# The half-sticking rule for GeH₃ growing hydrogenated amorphous germanium

**Lecturer:** When GeH₃ radicals grow a film by first stripping hydrogen from the surface and then filling the vacated bonds, half of the radicals lost at the surface end up in the film. The other half leave as GeH₄. This split does not depend on the two reaction probabilities, provided both are positive.

**Student:** Why should two unrelated probabilities give such a tidy fraction? Please start with what you assume.

**Lecturer:** The surface has $N$ bonding sites per unit area. A site is either passivated, Ge–H, or an open dangling bond, Ge•. Let $\theta$ be the fraction that are dangling bonds. The premises are these.

1. GeH₃ strikes the surface with flux $\Phi$, and each impact tests one site chosen at random. It meets a dangling bond with probability $\theta$ and a passivated site with probability $1-\theta$.
2. On a passivated site it removes the hydrogen with probability $a$: 
 $$\mathrm{GeH_3(g)+Ge{-}H\to GeH_4(g)+Ge\bullet}.$$
3. On a dangling bond it chemisorbs with probability $c$: 
 $$\mathrm{GeH_3(g)+Ge\bullet\to Ge{-}GeH_3}.$$
4. In every other case it returns to the gas as GeH₃.
5. Nothing else creates or removes dangling bonds, and chemisorbed germanium stays in the film.
6. $N$, $a$ and $c$ are constant, with $0<a\le1$ and $0<c\le1$.

**Student:** I object to the constant $N$. Chemisorption uses up one dangling bond but brings in three Ge–H bonds. Doesn't the number of sites grow by two each time?

**Lecturer:** It would, if nothing followed. So premise 6 requires that two passivated sites disappear, on average, for each germanium atom added. Suppose the film keeps $r$ hydrogen atoms per germanium atom, with $0\le r\le2$. Then $r$ Ge–H bonds are buried. The other $2-r$ are removed in pairs by

$$\mathrm{Ge{-}H+H{-}Ge\to Ge{-}Ge+H_2(g)}.$$

This step leaves no dangling bond behind. The change in the number of passivated sites per chemisorption is therefore

$$3-r-(2-r)=+1,$$

while the number of dangling bonds changes by $-1$. The total is conserved, whatever the value of $r$. I take burial and hydrogen release to keep pace with chemisorption, so the net effect of each chemisorption is to turn one dangling bond into one passivated site.

**Student:** Then write the balance, with units I can check.

**Lecturer:** Per unit area and time, $\Phi(1-\theta)$ impacts meet passivated sites and a fraction $a$ of them create a dangling bond. Likewise $\Phi\theta$ impacts meet dangling bonds and a fraction $c$ of them remove one. Hence

$$N\frac{d\theta}{dt}=\Phi\left[a(1-\theta)-c\,\theta\right].$$

Both sides are numbers of sites per area and time. In the steady state the left side is zero, so

$$a(1-\theta)=c\,\theta .$$

Collecting the terms in $\theta$ gives $a=(a+c)\theta$, and therefore

$$\theta_s=\frac{a}{a+c}.$$

Since $a$ and $c$ are positive, $\theta_s$ lies between 0 and 1.

**Student:** That is a coverage. I asked about the fraction of lost radicals that stick.

**Lecturer:** Define the sticking probability $s$ as the fraction of incident GeH₃ that chemisorbs. Define the loss probability $\beta$ as the fraction that does not return as GeH₃. Then

$$s=c\,\theta_s=\frac{ac}{a+c}.$$

The fraction lost by abstraction is

$$a(1-\theta_s)=a\,\frac{c}{a+c}=\frac{ac}{a+c}=s.$$

By premise 4 these are the two ways to be lost, so they add:

$$\beta=s+s=\frac{2ac}{a+c},\qquad \boxed{\frac{s}{\beta}=\frac12}.$$

**Student:** The algebra works, but it looks like a coincidence that the two fractions agree.

**Lecturer:** It is the steady-state condition itself. Abstraction makes one dangling bond and chemisorption consumes one. A constant number of dangling bonds requires equal rates for the two events, and each event costs one GeH₃. The probabilities set how often the pair of events happens, while the balance sets their ratio. Adding the two reactions and the hydrogen release gives

$$\mathrm{2\,GeH_3(g)\to GeH_4(g)+GeH}_r\mathrm{(film)}+\frac{2-r}{2}\,\mathrm{H_2(g)}.$$

Of the six hydrogen atoms on the left, four leave in GeH₄, $r$ stay in the film and $2-r$ leave as H₂. Of the two germanium atoms, one stays.

**Student:** Can you get $s$ without the rate equation? I'd like a second route.

**Lecturer:** Follow one site in the reduced two-state picture, and count the impacts on it. Let $E$ be the mean number needed to strip a passivated site. The first impact is spent in any case, and with probability $1-a$ we are back where we began:

$$E=1+(1-a)E\quad\Rightarrow\quad E=\frac1a .$$

The same argument gives $1/c$ impacts to fill the dangling bond. One full cycle therefore takes $1/a+1/c$ impacts on average and adds one germanium atom. Successive cycles are independent, so by the renewal theorem the long-run number of atoms added per impact is

$$s=\frac{1}{1/a+1/c}=\frac{ac}{a+c}.$$

Each cycle consumes two radicals, which gives $\beta=2s$ again.

**Student:** So if I know $\beta$, I know $a$ and $c$?

**Lecturer:** No. You know $s=\beta/2$, and you know the sum

$$\frac1a+\frac1c=\frac2\beta .$$

That is one equation for two unknowns. Exchanging $a$ and $c$ leaves both $s$ and $\beta$ unchanged, but turns $\theta_s$ into $1-\theta_s$. Notice also that $\beta$ is the harmonic mean of $a$ and $c$, so it lies between them. As neither exceeds 1, $\beta\le1$ and $s\le1/2$.

**Student:** What if I set $a=0$? You said the split doesn't depend on the probabilities.

**Lecturer:** I required both to be positive. With $a=0$ and $c>0$, the steady surface is fully passivated and no radical is lost. With $c=0$ and $a>0$, it is fully stripped and again no radical is lost. In both cases $s=\beta=0$, and the ratio $s/\beta$ is undefined.

**Student:** Here is a stronger objection. Start with a fully passivated surface. The first radical to react can't chemisorb, because there is no dangling bond. Where is your one half then?

**Lecturer:** It isn't there yet, because the rule belongs to the steady state. Measure the dose in impacts per site, $u=\Phi t/N$. The balance becomes

$$\frac{d\theta}{du}=a-(a+c)\theta .$$

The deviation $\theta-\theta_s$ obeys $d(\theta-\theta_s)/du=-(a+c)(\theta-\theta_s)$, so

$$\theta(u)=\theta_s+(\theta_0-\theta_s)\,e^{-(a+c)u}.$$

Every starting coverage $\theta_0$ relaxes to $\theta_s$, with the time constant

$$\tau=\frac{N}{\Phi(a+c)} .$$

For $\theta_0=0$, the number of atoms added per site up to dose $u$ is

$$n_c=\int_0^u c\,\theta(u')\,du'=s\left[u-\frac{1-e^{-(a+c)u}}{a+c}\right].$$

The number of abstractions per site, $n_a$, exceeds this by the dangling bonds now present: $n_a=n_c+\theta(u)$. The share of lost radicals that went into the film over the whole run is then

$$\frac{n_c}{n_c+n_a}=\frac{n_c}{2n_c+\theta(u)} .$$

For $u>0$ this is below one half. It tends to one half as the dose grows, because $n_c$ grows without bound while $\theta(u)$ never exceeds 1.

**Student:** And if atomic hydrogen from the plasma interferes? It could strip sites as well, or cap them.

**Lecturer:** Then premise 5 fails, and we must recompute. Let other species strip passivated sites at the rate $p\,\Phi(1-\theta)$ and cap dangling bonds at the rate $q\,\Phi\theta$, with constant $p,q\ge0$. The new balance is

$$(a+p)(1-\theta)=(c+q)\theta .$$

This fixes $\theta/(1-\theta)=(a+p)/(c+q)$. Insert it in the ratio of chemisorption to total GeH₃ loss:

$$\frac{s}{\beta}=\frac{c\theta}{c\theta+a(1-\theta)}=\frac{c(a+p)}{c(a+p)+a(c+q)} .$$

The result exceeds one half if $cp>aq$, and falls below it if $cp<aq$. Extra stripping supplies dangling bonds that cost no GeH₃, whereas capping wastes dangling bonds that GeH₃ has paid for. With $p=q=0$ we recover one half.

**Student:** Fine. Now put numbers on a germanium film, and tell me which ones you made up.

**Lecturer:** Take a model film of hydrogenated amorphous germanium under a prescribed GeH₃ flux $\Phi=$ 4 × 10¹⁵ cm⁻² s⁻¹ for 60 s, starting fully passivated. I assume $a=$ 0.2, $c=$ 0.6, a site density $N=$ 10¹⁵ cm⁻² and a film density of $n_{\mathrm{Ge}}=$ 4 × 10²² germanium atoms per cm³. The results belong to this model.

The steady values follow from the formulas above:

| Quantity | Value |
|---|---|
| Dangling-bond coverage $\theta_s$ | 0.250 |
| Sticking probability $s$ | 0.150 |
| Loss probability $\beta$ | 0.300 |
| Ratio $s/\beta$ | 0.500 |
| Relaxation time $\tau$ | 0.312 s |

Each added germanium atom contributes a film volume $1/n_{\mathrm{Ge}}$, so the steady growth rate is

$$v=\frac{s\,\Phi}{n_{\mathrm{Ge}}},$$

which is 0.150 nm/s. GeH₄ leaves the surface by abstraction at the rate $s\Phi$, or 6.00 × 10¹⁴ cm⁻² s⁻¹, equal to the rate at which germanium enters the film.

**Student:** You started from a passivated surface, though. Does the whole run still give one half?

**Lecturer:** Use the transient result. The dose is $u=$ 240 impacts per site, and the thickness is $n_cN/n_{\mathrm{Ge}}=$ 8.95 nm. Over the whole run, the film receives a share of 0.4983 of the lost radicals. The shortfall from one half comes from the dangling bonds that had to be created before steady growth.

How soon does the one half arrive? The plot shows the film's share of the lost radicals at each moment and over the whole run so far, starting fully passivated, with $a=$ 0.2, $c=$ 0.6, $N=$ 10¹⁵ cm⁻² and $\Phi=$ 4 × 10¹⁵ cm⁻² s⁻¹ held fixed. The momentary share settles at one half within a few relaxation times $\tau$, while the share over the whole run approaches it much more slowly, because it still counts the early abstractions.

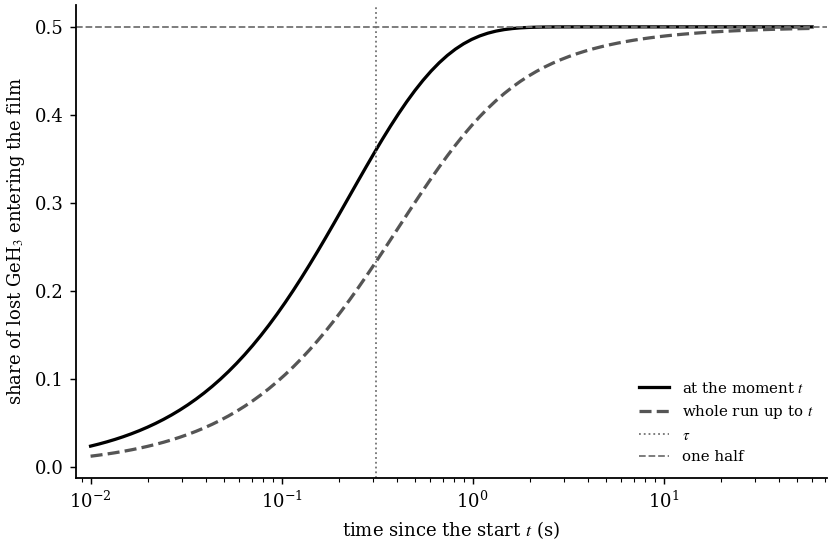

**Student:** And if I exchange your assumed $a$ and $c$?

**Lecturer:** The steady coverage becomes 0.750, while the steady sticking probability, loss probability and growth rate stay the same. In either case, one of every two GeH₃ radicals lost in steady growth leaves its germanium in the film.